# The Caldirola–Kanai oscillator: a growing mass, worked out step by step

At each **Predict** prompt, write down your answer before reading on.

## 1. Premises and conventions

The system has one coordinate $x$ and one canonical momentum $p=-i\hbar\,\partial_x$, so $[x,p]=i\hbar$. Its Hamiltonian is

$$H(t)=e^{-gt}\,\frac{p^2}{2m}+e^{gt}\,\frac{m w^2x^2}{2},\qquad m>0,\quad 0<g<2w .$$

The constants $m$, $w$ and $g$ do not depend on time. The state obeys $i\hbar\,\partial_t\psi=H(t)\psi$. The condition $g<2w$ makes

$$W=\sqrt{w^2-\frac{g^2}{4}}$$

real and positive. The symbol $\Delta A$ denotes the standard deviation of $A$, and a dot denotes $d/dt$ in the Heisenberg picture.

The goal is a set of solutions whose probability density keeps its shape while its width changes. These are called quasi-stationary states here. From them follow $\langle x^2\rangle$, the product $\Delta x\,\Delta p$, and the product $\Delta x\,\Delta(m\dot x)$.

## 2. The equation of motion suggests a scale

Heisenberg's equations give

$$\dot x=\frac{\partial H}{\partial p}=\frac{e^{-gt}p}{m},\qquad \dot p=-\frac{\partial H}{\partial x}=-e^{gt}m w^2x .$$

For a quadratic Hamiltonian these derivatives agree with the commutators $[x,H]/i\hbar$ and $[p,H]/i\hbar$.

**Predict.** Differentiate $\dot x$ once more. Which equation does $x$ obey?

The derivative acts on both factors:

$$\ddot x=-g\,\frac{e^{-gt}p}{m}+\frac{e^{-gt}\dot p}{m}=-g\dot x-w^2x .$$

Hence

$$\ddot x+g\dot x+w^2x=0 .$$

Insert $x=e^{-gt/2}y$. Then $\dot x=e^{-gt/2}(\dot y-gy/2)$ and $\ddot x=e^{-gt/2}(\ddot y-g\dot y+g^2y/4)$. The terms in $\dot y$ cancel, which leaves

$$\ddot y+\left(w^2-\frac{g^2}{4}\right)y=\ddot y+W^2y=0 .$$

The scaled coordinate $y=e^{gt/2}x$ is therefore a harmonic oscillator of constant frequency $W$. The next step carries this scaling over to the wave function.

## 3. Scaling the wave function

Write

$$\psi(x,t)=e^{gt/4}\,\varphi(y,t),\qquad y=e^{gt/2}x .$$

The prefactor preserves the norm, because $dy=e^{gt/2}dx$ gives $\int|\psi|^2dx=\int|\varphi|^2dy$.

**Predict.** The scaled coordinate depends on time. Which extra terms appear when $\partial_t$ acts on $\psi$ at fixed $x$?

At fixed $x$, $\partial_t y=gy/2$. The product and chain rules give

$$i\hbar\,\partial_t\psi=e^{gt/4}\left[i\hbar\,\partial_t\varphi+\frac{i\hbar g}{4}\varphi+\frac{i\hbar g}{2}\,y\,\partial_y\varphi\right].$$

On the other side, $\partial_x=e^{gt/2}\partial_y$. With $P=-i\hbar\,\partial_y$ this means $p=e^{gt/2}P$, and so

$$e^{-gt}p^2=P^2,\qquad e^{gt}x^2=y^2 .$$

Both exponentials have disappeared from the Hamiltonian. Move the two extra terms to the right:

$$i\hbar\,\partial_t\varphi=\left[\frac{P^2}{2m}+\frac{m w^2y^2}{2}+\frac g2\left(yP-\frac{i\hbar}{2}\right)\right]\varphi .$$

Here $-i\hbar y\,\partial_y=yP$ was used. Since $Py=yP-i\hbar$, the bracket multiplying $g/2$ equals $(yP+Py)/2$. The scaled Hamiltonian is thus

$$K=\frac{P^2}{2m}+\frac{m w^2y^2}{2}+\frac g4\,(yP+Py).$$

It is Hermitian and has no explicit time dependence.

## 4. Completing the square

**Predict.** Which multiple of $y$ must be added to $P$ so that the square reproduces the mixed term?

Try $P+mgy/2$ and keep the order of the operators:

$$\frac{1}{2m}\left(P+\frac{mgy}{2}\right)^2=\frac{P^2}{2m}+\frac g4\,(Py+yP)+\frac{mg^2y^2}{8}.$$

The mixed term is the required one. Subtract the last term from the potential energy:

$$K=\frac{1}{2m}\left(P+\frac{mgy}{2}\right)^2+\frac m2\left(w^2-\frac{g^2}{4}\right)y^2 .$$

The coefficient in the second bracket is $W^2$, in agreement with the equation of motion.

## 5. Removing the momentum shift

A position-dependent phase shifts a momentum. Set

$$\varphi(y,t)=\exp\left(-\frac{i m g y^2}{4\hbar}\right)\chi(y,t).$$

**Predict.** What does $P+mgy/2$ become when it acts on $\chi$?

The derivative of the phase contributes

$$-i\hbar\left(-\frac{i m g y}{2\hbar}\right)=-\frac{mgy}{2},$$

so

$$\left(P+\frac{mgy}{2}\right)\varphi=\exp\left(-\frac{i m g y^2}{4\hbar}\right)P\chi .$$

Apply the operator twice and cancel the phase, which is independent of $t$ at fixed $y$. The result is

$$i\hbar\,\partial_t\chi=\left[\frac{P^2}{2m}+\frac{mW^2y^2}{2}\right]\chi .$$

This is the ordinary harmonic oscillator. Its normalised stationary solutions are, for $n=0,1,2,\dots$,

$$\chi_n=\left(\frac{mW}{\pi\hbar}\right)^{1/4}\frac{\mathcal H_n(\xi)}{\sqrt{2^n n!}}\,e^{-\xi^2/2}\,e^{-i(n+1/2)Wt},\qquad \xi=\sqrt{\frac{mW}{\hbar}}\;y,$$

where $\mathcal H_n$ is the Hermite polynomial with leading term $(2\xi)^n$.

## 6. The quasi-stationary states

Undo both substitutions:

$$\psi_n(x,t)=\left(\frac{mW}{\pi\hbar}\right)^{1/4}\frac{e^{gt/4}}{\sqrt{2^n n!}}\,\mathcal H_n(\xi)\,\exp\left[-\frac{\xi^2}{2}-\frac{i m g\,e^{gt}x^2}{4\hbar}-i\left(n+\tfrac12\right)Wt\right],$$

$$\xi=\sqrt{\frac{mW}{\hbar}}\;e^{gt/2}x .$$

The density $|\psi_n|^2$ depends on $x$ through $\xi$, apart from its normalising prefactor. It keeps its shape, and its width shrinks as $e^{-gt/2}$.

The functions $\chi_n$ form a complete orthonormal set. Scaling and multiplication by a phase are unitary, so the $\psi_n$ form a complete orthonormal set at each time. Any solution is a superposition of them with constant coefficients.

## 7. Position and momentum spreads

For the ordinary oscillator in $y$, introduce ladder operators with $[a,a^\dagger]=1$:

$$y=\sqrt{\frac{\hbar}{2mW}}\,(a+a^\dagger),\qquad P=-i\sqrt{\frac{\hbar mW}{2}}\,(a-a^\dagger).$$

In the state $\chi_n$, the averages of $a^2$ and $a^{\dagger2}$ vanish, while $\langle aa^\dagger+a^\dagger a\rangle=2n+1$. Therefore

$$\langle y^2\rangle_\chi=\left(n+\tfrac12\right)\frac{\hbar}{mW},\qquad \langle P^2\rangle_\chi=\left(n+\tfrac12\right)\hbar mW,\qquad \langle yP+Py\rangle_\chi=0 .$$

The last average vanishes because $yP+Py$ is proportional to $a^2-a^{\dagger2}$. The averages of $y$ and $P$ vanish too, since each operator changes $n$ by one.

The phase does not affect $y$. With $x=e^{-gt/2}y$,

$$\boxed{\langle x^2\rangle=\left(n+\tfrac12\right)\frac{\hbar\,e^{-gt}}{mW}}$$

**Predict.** Does $\langle p^2\rangle$ contain $W$ alone, or does $w$ return?

The phase replaces $P$ by $P-mgy/2$ in averages over $\chi_n$. Since $p=e^{gt/2}P$,

$$\langle p^2\rangle=e^{gt}\left\langle\left(P-\frac{mgy}{2}\right)^2\right\rangle_\chi=e^{gt}\left[\langle P^2\rangle_\chi+\frac{m^2g^2}{4}\langle y^2\rangle_\chi\right].$$

Insert the two averages:

$$\langle p^2\rangle=\left(n+\tfrac12\right)\hbar m\,e^{gt}\,\frac{W^2+g^2/4}{W}=\left(n+\tfrac12\right)\frac{\hbar m w^2}{W}\,e^{gt}.$$

So $w$ returns, through $W^2+g^2/4=w^2$. The means $\langle x\rangle$ and $\langle p\rangle$ are zero, so the square root of the product of the two second moments is the uncertainty product:

$$\boxed{\Delta x\,\Delta p=\left(n+\tfrac12\right)\hbar\,\frac{w}{W}}$$

The two exponentials cancel, and the product is constant in time.

## 8. Where the factor $w/W$ comes from

For $n=0$ the product exceeds $\hbar/2$, although $\psi_0$ is Gaussian. The cause is a correlation between $x$ and $p$.

**Predict.** What sign does this correlation have when $g>0$?

The symmetrised covariance is

$$C=\tfrac12\langle xp+px\rangle=\tfrac12\left\langle y\left(P-\tfrac{mgy}{2}\right)+\left(P-\tfrac{mgy}{2}\right)y\right\rangle_\chi=-\frac{mg}{2}\langle y^2\rangle_\chi .$$

Thus

$$C=-\left(n+\tfrac12\right)\frac{\hbar g}{2W}.$$

It is negative, as a contracting density requires: $d\langle x^2\rangle/dt=2e^{-gt}C/m<0$. Combining the three second moments gives

$$\langle x^2\rangle\langle p^2\rangle-C^2=\left(n+\tfrac12\right)^2\hbar^2\,\frac{w^2-g^2/4}{W^2}=\left(n+\tfrac12\right)^2\hbar^2 .$$

For $n=0$ this equals $\hbar^2/4$, the lower bound of the Robertson–Schrödinger inequality. The factor $w/W$ in $\Delta x\,\Delta p$ is accounted for by $C$.

## 9. A growing mass, not friction at fixed mass

The velocity is $\dot x=e^{-gt}p/m$, so $m\dot x=e^{-gt}p$.

**Predict.** How does the uncertainty product change if $p$ is replaced by $m\dot x$?

It acquires the factor $e^{-gt}$:

$$\boxed{\Delta x\,\Delta(m\dot x)=\left(n+\tfrac12\right)\hbar\,\frac wW\,e^{-gt}}$$

This product falls below $\hbar/2$ at late times. There is no conflict with the uncertainty relation, because the commutator shrinks by the same factor:

$$[x,m\dot x]=i\hbar\,e^{-gt},\qquad \Delta x\,\Delta(m\dot x)\ge\frac\hbar2\,e^{-gt}.$$

The product formed with $m\dot x$ crosses $\hbar/2$ at $gt$ = 0.144 but stays above its own falling bound, while $\Delta x\,\Delta p$ remains level. Both products are plotted in units of $\hbar$ against $gt$, for $n=0$ and $g=w$.

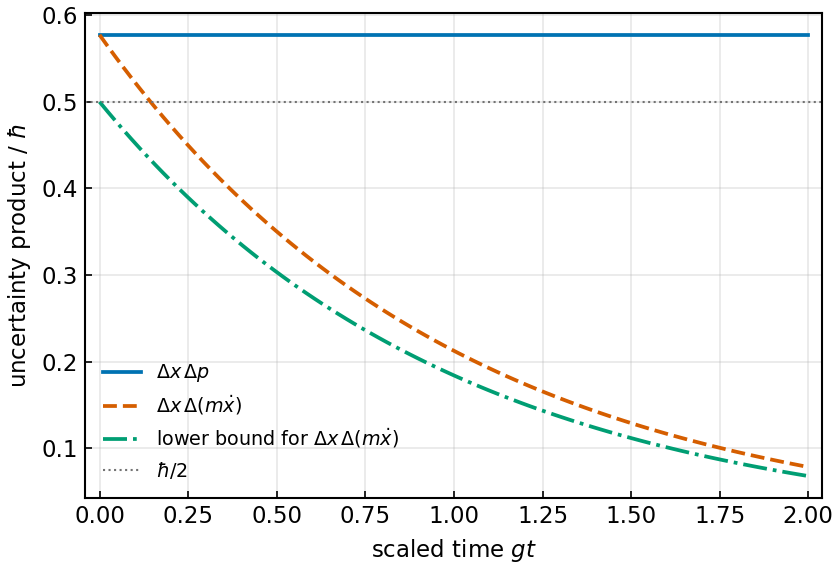

Now define $M(t)=m e^{gt}$. Then $p=M\dot x$, and the Hamiltonian reads

$$H=\frac{p^2}{2M(t)}+\frac{M(t)w^2x^2}{2}.$$

This is an oscillator whose mass and spring constant grow together. Its kinetic momentum $M\dot x$ is the canonical momentum.

Compare a particle of fixed mass $m$ that loses energy to an environment through a potential $U(x,X)$, where $X$ stands for the environment's coordinates. The total Hamiltonian is $p^2/2m+U(x,X)+H_{\rm env}$, where $H_{\rm env}$ acts on the environment. Then $m\dot x=p$, and unitary evolution of the whole preserves $[x,p]=i\hbar$. Hence $[x,m\dot x]=i\hbar$ at all times. The Caldirola–Kanai commutator differs from this for every $t>0$. That $x$ obeys $\ddot x+g\dot x+w^2x=0$ in the Caldirola–Kanai model therefore does not make the model a description of such damping.

The energy tells the same story. The two terms of $\langle H\rangle$ are equal, and

$$\langle H\rangle=\left(n+\tfrac12\right)\frac{\hbar w^2}{W}$$

is constant. The quantity that decays is the fixed-mass expression $m\dot x^2/2+mw^2x^2/2=e^{-gt}H$.

## 10. A field mode in a medium with changing permittivity

Consider a model layer of pumped conducting oxide between two ideal mirrors at $z=0$ and $z=L$. It is assumed lossless, non-dispersive and uniform, with permittivity $\varepsilon(s)$ at laboratory time $s$ and permeability $\mu_0$. The lowest standing wave has vector potential

$$\mathbf A=q(s)\,\mathbf u(z),\qquad \mathbf u=\hat{\mathbf x}\sqrt{\frac2V}\,\sin kz,\qquad k=\frac{\pi}{L},$$

where $V$ is the volume of the layer. The fields are $\mathbf E=-\partial_s\mathbf A$ and $\mathbf B=\nabla\times\mathbf A$. Since $\int\mathbf u^2dV=1$ and $\int(\nabla\times\mathbf u)^2dV=k^2$, the field Lagrangian $\int(\varepsilon E^2/2-B^2/2\mu_0)\,dV$ becomes

$$\frac{\varepsilon(s)}2\left(\frac{dq}{ds}\right)^2-\frac{k^2q^2}{2\mu_0}.$$

The canonical momentum is $p=\varepsilon\,dq/ds$, and the Hamiltonian is

$$H_s=\frac{p^2}{2\varepsilon(s)}+\frac{k^2q^2}{2\mu_0}.$$

The mass grows with $\varepsilon$, but the spring constant stays fixed. A change of time variable supplies the missing growth.

**Predict.** For which $\varepsilon(s)$ does a new time $t$ turn $H_s$ into the Caldirola–Kanai form?

Take the ramp

$$\varepsilon(s)=\varepsilon_i(1+gs)^2,\qquad t=\frac{\ln(1+gs)}{g}.$$

Then $ds/dt=1+gs=e^{gt}$. The Schrödinger equation in $t$ has the Hamiltonian $(ds/dt)H_s$:

$$e^{gt}H_s=e^{-gt}\frac{p^2}{2\varepsilon_i}+e^{gt}\frac{\varepsilon_i w^2q^2}{2},\qquad w^2=\frac{k^2}{\mu_0\varepsilon_i}.$$

This is $H(t)$ with $x\to q$ and $m\to\varepsilon_i$. All the results above apply, with $e^{gt}=1+gs$. In particular,

$$\Delta q\,\Delta p=\left(n+\tfrac12\right)\hbar\frac wW .$$

The product with $\varepsilon_i\,dq/dt$ falls as $(1+gs)^{-1}$. The product with $\varepsilon_i\,dq/ds$, which is the electric-field amplitude up to a constant, falls as $(1+gs)^{-2}$ because $dq/ds=p/\varepsilon(s)$.

For $n=0$, the electric field averaged over the volume has the root-mean-square value

$$E_{\rm rms}=\frac{\Delta p}{\varepsilon(s)\sqrt V}=\sqrt{\frac{\hbar w^2}{2\varepsilon_iWV}}\;(1+gs)^{-3/2}.$$

If the ramp stopped at time $s$, the mode would have the frequency $w/(1+gs)$. Its mean photon number would be

$$N=\frac{\langle H_s\rangle}{\hbar w/(1+gs)}-\frac12=\frac12\left(\frac wW-1\right),$$

because $\langle H_s\rangle=e^{-gt}\hbar w^2/(2W)$ for $n=0$.

## 11. Numerical illustration

All parameters belong to the model and are assumed:

- The relative permittivity rises from 1.5 to 6 in 5 fs.
- The initial mode frequency corresponds to a vacuum wavelength of 3000 nm.
- The layer has a square cross-section of side 2000 nm, with periodic lateral boundaries.
- The mode is in the state $n=0$ at the start of the ramp.

**Step 1: the rates.** From $g=(\sqrt{\varepsilon_f/\varepsilon_i}-1)/s_f$, with $s_f$ the ramp duration and $\varepsilon_f$ the final permittivity, $g$ = 2.00 × 10¹⁴ s⁻¹. The initial angular frequency is $w$ = 6.28 × 10¹⁴ s⁻¹, so $g<2w$ holds. The reduced frequency is $W$ = 6.199 × 10¹⁴ s⁻¹.

**Step 2: the canonical product.** Throughout the ramp, $\Delta q\,\Delta p$ = 0.5065 $\hbar$.

**Predict.** By what factor does the product formed with $\varepsilon_i\,dq/dt$ change over the ramp?

**Step 3: the velocity product.** The factor is $e^{-gt}=(1+gs_f)^{-1}$ = 0.500. The product ends at 0.2532 $\hbar$, which is below $\hbar/2$, while its commutator has shrunk by the same factor.

**Step 4: the field.** The mirror spacing is $L=\pi/k$ = 1220 nm. The root-mean-square electric field falls from 2.27 × 10⁴ V/m to 8030 V/m.

**Step 5: the photon number.** If the ramp stops at $s_f$, the mode contains on average $N$ = 0.00646 photons.

The electric field weakens while $\Delta q\,\Delta p$ keeps its value: in this lossless model the growing permittivity plays the part of the growing mass.